# Bunching of partly distinguishable photons in one output of a linear circuit

## 1. Conventions and premises

A photon carries a port label $j=1,\dots,m$ (its waveguide) and an internal state (spectrum and polarisation). The internal states form a Hilbert space with orthonormal basis $\{e_\mu\}$, the same for every port. Inner products are antilinear in the first argument. The mode operators obey

$$[a_{j\mu},a_{l\nu}^\dagger]=\delta_{jl}\,\delta_{\mu\nu},\qquad [a_{j\mu},a_{l\nu}]=0,\qquad a_{j\mu}|0\rangle=0 .$$

A photon in port $j$ with internal state $\phi=\sum_\mu\phi_\mu e_\mu$ is created by

$$a_j^\dagger[\phi]=\sum_\mu\phi_\mu\,a_{j\mu}^\dagger ,$$

and $a_j[\phi]$ denotes the adjoint of this operator. Inserting the sums into the commutator gives

$$\big[a_j[\phi],\,a_l^\dagger[\chi]\big]=\delta_{jl}\sum_\mu\phi_\mu^*\chi_\mu=\delta_{jl}\,\langle\phi|\chi\rangle . \tag{1}$$

**P1 (input).** One photon enters each of $n\le m$ different ports, numbered $1,\dots,n$. Photon $j$ has the pure, normalised internal state $\phi_j$. The other ports are empty:

$$|\Psi_{\rm in}\rangle=\prod_{j=1}^n a_j^\dagger[\phi_j]\,|0\rangle . \tag{2}$$

**P2 (circuit).** The circuit is linear, mixes the ports and leaves the internal state unchanged. Its evolution operator $\hat U$ satisfies $\hat U|0\rangle=|0\rangle$ and

$$\hat U a_{j\mu}^\dagger\hat U^\dagger=\sum_{k=1}^m U_{kj}\,a_{k\mu}^\dagger , \tag{3}$$

with one unitary $m\times m$ matrix $U$ for all $\mu$. The element $U_{kj}$ is the amplitude from input $j$ to output $k$. Loss is represented by coupling to additional, initially empty ports, which are counted in $m$ and obey (3) as well.

**P3 (detection).** The detector at the chosen output $q$ counts photons without resolving their internal states. It measures

$$\hat N_q=\sum_\mu a_{q\mu}^\dagger a_{q\mu}. \tag{4}$$

The quantity sought is the probability $P$ of the outcome $N_q=n$.

**Overlap matrix.** Define

$$S_{ij}=\langle\phi_i|\phi_j\rangle,\qquad i,j=1,\dots,n .$$

It is Hermitian, with $S_{ii}=1$. The Cauchy–Schwarz inequality gives $|S_{ij}|\le1$, with equality if and only if $\phi_i$ and $\phi_j$ agree up to a phase.

**Permanent.** For an $n\times n$ matrix $G$,

$$\operatorname{perm}G=\sum_{\sigma}\prod_{i=1}^n G_{i\,\sigma(i)}, \tag{5}$$

where $\sigma$ runs over all $n!$ permutations of $1,\dots,n$.

**Classical value.** A single photon sent into input $j$ leaves by output $q$ with probability $|U_{qj}|^2$, by (3) and (4). "Classical" here refers to particles that are routed independently of one another with these probabilities. Probabilities of independent events multiply, so

$$P_{\rm cl}=\prod_{j=1}^n|U_{qj}|^2 . \tag{6}$$

## 2. Lemma: a vacuum expectation value is a permanent

Let $c_1,\dots,c_n$ and $d_1,\dots,d_n$ be linear combinations of the annihilation operators. Their commutators $G_{ij}=[c_i,d_j^\dagger]$ are numbers. Then

$$\langle0|\,c_n\cdots c_1\,d_1^\dagger\cdots d_n^\dagger\,|0\rangle=\operatorname{perm}G . \tag{7}$$

The proof is by induction on $n$.

*Start.* For $n=1$, write $c_1d_1^\dagger=G_{11}+d_1^\dagger c_1$. The second term annihilates the vacuum, which leaves $G_{11}$.

*Step.* Move $c_1$ to the right through the creation operators. Passing $d_j^\dagger$ produces an extra term in which $d_j^\dagger$ is replaced by the number $G_{1j}$. The term in which $c_1$ reaches the vacuum vanishes. Hence

$$c_1\,d_1^\dagger\cdots d_n^\dagger|0\rangle=\sum_{j=1}^nG_{1j}\prod_{l\ne j}d_l^\dagger\,|0\rangle .$$

Multiply from the left by $\langle0|c_n\cdots c_2$. Each term now contains $n-1$ operators of each kind, so the induction hypothesis applies:

$$\langle0|\,c_n\cdots c_1\,d_1^\dagger\cdots d_n^\dagger\,|0\rangle=\sum_{j=1}^nG_{1j}\operatorname{perm}G^{(1,j)} .$$

Here $G^{(1,j)}$ is $G$ without row 1 and column $j$. Sorting the permutations in (5) by the value $j=\sigma(1)$ gives the same sum. This proves (7).

## 3. Probability that all photons share one output

**Step 1: norm of the input.** Take $c_j=d_j=a_j[\phi_j]$ in (7). The ports are different, so (1) gives $G_{ij}=\delta_{ij}S_{ij}=\delta_{ij}$. The permanent of the unit matrix is 1. The state (2) is therefore normalised, whatever the overlaps.

**Step 2: propagation.** Multiply (3) by the components of $\phi_j$ and sum over $\mu$. Since $U$ does not depend on $\mu$,

$$\hat U a_j^\dagger[\phi_j]\hat U^\dagger=\sum_kU_{kj}\,a_k^\dagger[\phi_j].$$

Insert $\hat U^\dagger\hat U=1$ between the factors of (2), use $\hat U|0\rangle=|0\rangle$ and multiply out:

$$|\Psi_{\rm out}\rangle=\hat U|\Psi_{\rm in}\rangle=\sum_{k_1,\dots,k_n}\ \prod_{j=1}^nU_{k_jj}\,a_{k_j}^\dagger[\phi_j]\,|0\rangle . \tag{8}$$

Each term assigns an output $k_j$ to every input $j$.

**Step 3: projection.** From (4) and the commutation rules,

$$\big[\hat N_q,\,a_k^\dagger[\phi]\big]=\delta_{qk}\,a_k^\dagger[\phi],\qquad \hat N_q|0\rangle=0 .$$

Each nonzero term of (8) is thus an eigenvector of $\hat N_q$. Its eigenvalue is the number of indices $j$ with $k_j=q$. The eigenvalue $n$ requires $k_1=\dots=k_n=q$, so the projector $\hat\Pi$ onto $N_q=n$ keeps a single term:

$$\hat\Pi|\Psi_{\rm out}\rangle=\Big(\prod_{j=1}^nU_{qj}\Big)|\psi_n\rangle,\qquad |\psi_n\rangle=\prod_{j=1}^na_q^\dagger[\phi_j]\,|0\rangle . \tag{9}$$

The circuit enters through the prefactor, and the internal states through $|\psi_n\rangle$.

**Step 4: norm of the projected state.** Take $c_j=d_j=a_q[\phi_j]$ in (7). All operators now belong to the same port, so (1) gives $G_{ij}=S_{ij}$ and

$$\langle\psi_n|\psi_n\rangle=\operatorname{perm}S . \tag{10}$$

As a squared norm, $\operatorname{perm}S$ is real and non-negative.

**Step 5: Born rule.** The probability is the squared norm of (9). With (6) and (10),

$$\boxed{\,P=\Big(\prod_{j=1}^n|U_{qj}|^2\Big)\operatorname{perm}S=P_{\rm cl}\operatorname{perm}S\,} \tag{11}$$

This holds under P1–P3, for any $n$, any unitary $U$ and any output $q$. Where $P_{\rm cl}\ne0$, the enhancement $P/P_{\rm cl}$ is $\operatorname{perm}S$. It is independent of the circuit setting and of the choice of output. The phases of the $U_{qj}$ drop out of $P$.

**Two and three photons.** Writing out (5) gives

$$n=2:\qquad \operatorname{perm}S=1+|S_{12}|^2,$$

$$n=3:\qquad \operatorname{perm}S=1+|S_{12}|^2+|S_{23}|^2+|S_{31}|^2+2\operatorname{Re}\,(S_{12}S_{23}S_{31}).$$

The identity permutation contributes 1, and each transposition contributes a squared modulus. The two cyclic permutations of three photons contribute the last term, which depends on the phase of a product of overlaps.

## 4. Range of the enhancement

**Upper bound.** Each of the $n!$ products in $\operatorname{perm}S$ has modulus at most 1. By the triangle inequality, $\operatorname{perm}S\le n!$.

Equality requires every product to equal 1. The transposition of $i$ and $j$ contributes $|S_{ij}|^2$, so all $|S_{ij}|$ must be 1 and all internal states must agree up to phases.

Conversely, let $\phi_j=e^{i\gamma_j}\phi$. Then $S_{ij}=e^{i(\gamma_j-\gamma_i)}$. In each product of (5) every $\gamma_j$ occurs once with each sign, so the product is 1 and $\operatorname{perm}S=n!$.

**Lower bound.** Build the state in (9) one photon at a time:

$$|\psi_l\rangle=a_q^\dagger[\phi_l]\,|\psi_{l-1}\rangle,\qquad |\psi_0\rangle=|0\rangle .$$

By (1), $a_q[\phi_l]\,a_q^\dagger[\phi_l]=1+a_q^\dagger[\phi_l]\,a_q[\phi_l]$. Therefore

$$\|\psi_l\|^2=\|\psi_{l-1}\|^2+\big\|a_q[\phi_l]\,\psi_{l-1}\big\|^2\ \ge\ \|\psi_{l-1}\|^2 . \tag{12}$$

The norm starts at 1 and does not decrease, so $\operatorname{perm}S\ge1$.

The creation operators commute, so any pair $i\ne j$ can be created first. After these two steps the squared norm is $1+|S_{ij}|^2$, and (12) gives $\operatorname{perm}S\ge1+|S_{ij}|^2$. The value 1 thus requires all off-diagonal overlaps to vanish. In that case $S$ is the unit matrix, whose permanent is 1.

**Result.**

$$P_{\rm cl}\le P\le n!\,P_{\rm cl}. \tag{13}$$

For $P_{\rm cl}\ne0$, the lower value is taken if and only if the internal states are mutually orthogonal. The upper value is taken if and only if the photons are identical, meaning that their internal states agree up to phases.

**Best circuit setting.** A row of a unitary matrix has unit norm, so $\sum_{j=1}^n|U_{qj}|^2\le1$. The inequality of the arithmetic and geometric means then gives

$$P_{\rm cl}\le\Big(\frac1n\sum_{j=1}^n|U_{qj}|^2\Big)^n\le\frac1{n^n}. \tag{14}$$

Both equalities hold when $|U_{qj}|^2=1/n$ for all occupied inputs. Together, (13) and (14) give $P\le n!/n^n$, which is $3/32$ for four photons.

## 5. One photon differs from the others

Let $n\ge2$ and $\phi_1=\dots=\phi_{n-1}=\phi$, and put $s=\langle\phi|\phi_n\rangle$. For $i,j<n$ the entries are $S_{ij}=1$, $S_{in}=s$ and $S_{nj}=s^*$. For four photons,

$$S=\begin{pmatrix}1&1&1&s\\1&1&1&s\\1&1&1&s\\s^*&s^*&s^*&1\end{pmatrix}.$$

The permutations in (5) fall into two classes.

- There are $(n-1)!$ permutations with $\sigma(n)=n$. Each contributes 1.
- The remaining $n!-(n-1)!=(n-1)\,(n-1)!$ permutations have $\sigma(n)\ne n$. Each takes one factor $s^*$ from row $n$ and one factor $s$ from column $n$. Its other factors are 1, so it contributes $|s|^2$.

Adding the classes gives

$$\operatorname{perm}S=(n-1)!\,\big[1+(n-1)|s|^2\big]. \tag{15}$$

At $|s|=1$ this is $n!$. At $s=0$ it is $(n-1)!$, the enhancement of the $n-1$ photons that remain identical. Making one photon orthogonal to the others therefore lowers $P$ by the factor $n$.

## 6. Overlap of a delayed Gaussian photon

Take all photons in the same polarisation. Describe the spectrum by the detuning $\Omega$ from a carrier frequency $\omega_0$, and let $\Omega$ run over the whole real axis. Take the normalised spectral amplitude

$$\phi(\Omega)=(2\pi\Delta^2)^{-1/4}\exp\!\Big(-\frac{\Omega^2}{4\Delta^2}\Big),$$

so that $\Delta$ is the standard deviation of $|\phi|^2$ in angular frequency. The amplitude in time is defined by

$$\tilde\phi(t)=\frac1{\sqrt{2\pi}}\int d\Omega\;\phi(\Omega)\,e^{-i(\omega_0+\Omega)t}.$$

The Gaussian integral

$$\int_{-\infty}^{\infty}e^{-b\Omega^2+i\Omega t}\,d\Omega=\sqrt{\pi/b}\;e^{-t^2/(4b)},\qquad b>0, \tag{16}$$

with $b=1/(4\Delta^2)$ gives $|\tilde\phi(t)|^2\propto e^{-2\Delta^2t^2}$. This falls to half its peak at $2\Delta^2t^2=\ln2$. The full width at half maximum of the pulse is therefore

$$t_p=\frac{\sqrt{2\ln2}}{\Delta}. \tag{17}$$

A delay $\tau$ ahead of the circuit replaces $\tilde\phi(t)$ by $\tilde\phi(t-\tau)$. The delayed photon thus has $\phi_n(\Omega)=\phi(\Omega)\,e^{i(\omega_0+\Omega)\tau}$. Using (16) with $b=1/(2\Delta^2)$,

$$s=e^{i\omega_0\tau}\int d\Omega\,|\phi(\Omega)|^2e^{i\Omega\tau}=e^{i\omega_0\tau}\,e^{-\Delta^2\tau^2/2}.$$

The carrier phase cancels in the squared modulus:

$$|s|^2=e^{-\Delta^2\tau^2}=4^{-(\tau/t_p)^2}. \tag{18}$$

For four photons, (11), (15) and (18) combine to

$$P(\tau)=P_{\rm cl}\,\big(6+18\,e^{-\Delta^2\tau^2}\big). \tag{19}$$

The enhancement falls from 24 at zero delay to 6 for $|\tau|\to\infty$. It passes the midpoint 15 where $|s|^2=1/2$, that is, at $|\tau|=t_p/\sqrt2$.

## 7. Illustration: four photons in a programmable silicon nitride mesh

The mesh is treated as a model system with four waveguides and three Mach–Zehnder cells. Its couplers, phase shifts and losses are assumed to be independent of frequency, as P2 requires. All numbers below belong to this model.

**Cell.** Each cell consists of two balanced couplers $C$ with a programmable phase $\theta$ in one arm between them:

$$C=\frac1{\sqrt2}\begin{pmatrix}1&i\\i&1\end{pmatrix},\qquad B(\theta)=C\begin{pmatrix}e^{i\theta}&0\\0&1\end{pmatrix}C=ie^{i\theta/2}\begin{pmatrix}\sin\frac\theta2&\cos\frac\theta2\\[2pt]\cos\frac\theta2&-\sin\frac\theta2\end{pmatrix}.$$

**Setting.** The first two cells couple waveguides (1, 2) and (3, 4). The third follows them and couples (2, 3). Set $\theta=\pi/2$ in all three and choose the output $q=2$.

Each input reaches this output along one path through two cells. Each cell contributes $\pm ie^{i\pi/4}/\sqrt2$, and the minus sign occurs on the passage from waveguide 2 to waveguide 2 in the first cell. The row of the lossless mesh is therefore

$$(U_{21},U_{22},U_{23},U_{24})=-\tfrac i2\,(1,\,-1,\,1,\,1).$$

This setting attains the bound (14), with $P_{\rm cl}=1/256$.

**Loss.** Assume a loss of 1 dB on every path, a power transmission $\eta$ = 0.794. Represent it by a coupler at each input that leads to a separate, undetected port. Each of the four amplitudes is multiplied by $\sqrt\eta$, and $S$ is unchanged. Hence $P_{\rm cl}=\eta^4/256$, which is 0.00156.

**Photons.** Assume Gaussian pulses of width $t_p$ = 2 ps. By (17), $\Delta$ = 0.589 rad/ps. Assume also that the state (2) is prepared 1000 times per second. The photon in input 4 is delayed by $\tau$. Equations (18) and (19) give the table, whose last column is the preparation rate times $P$.

| Delay $\tau$ (ps) | $\lvert s\rvert^2$ | $\operatorname{perm}S$ | $P$ | Four-photon counts per second |
|---|---|---|---|---|
| 0 | 1 | 24 | 0.0373 | 37.3 |
| 0.5 | 0.917 | 22.5 | 0.0350 | 35.0 |
| 1 | 0.707 | 18.7 | 0.0291 | 29.1 |
| 2 | 0.250 | 10.5 | 0.0163 | 16.3 |
| 3 | 0.0442 | 6.80 | 0.0106 | 10.6 |
| $\infty$ | 0 | 6 | 0.00933 | 9.33 |

Independently routed particles would give 1.56 counts per second in output 2. Four identical photons give 24 times this rate, 37.3 per second. Delaying one photon lowers the rate towards 9.33 per second, a quarter of the peak, and half of this drop is reached at a delay of 1.41 ps.

The count rate falls along a Gaussian as the delay grows, and levels off at 6 times the rate for independent routing, because the other three photons remain identical. The curve is (19) times the preparation rate of 1000 per second, for $t_p$ = 2 ps and a loss of 1 dB on every path. The horizontal lines correspond to $P=6P_{\rm cl}$ and $P=P_{\rm cl}$, and the vertical line marks half of the drop.

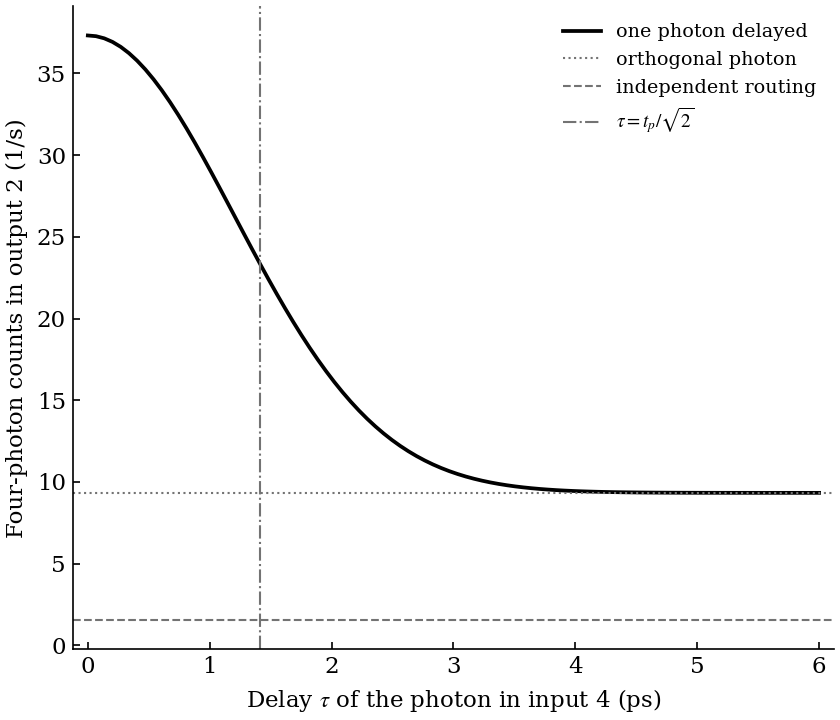

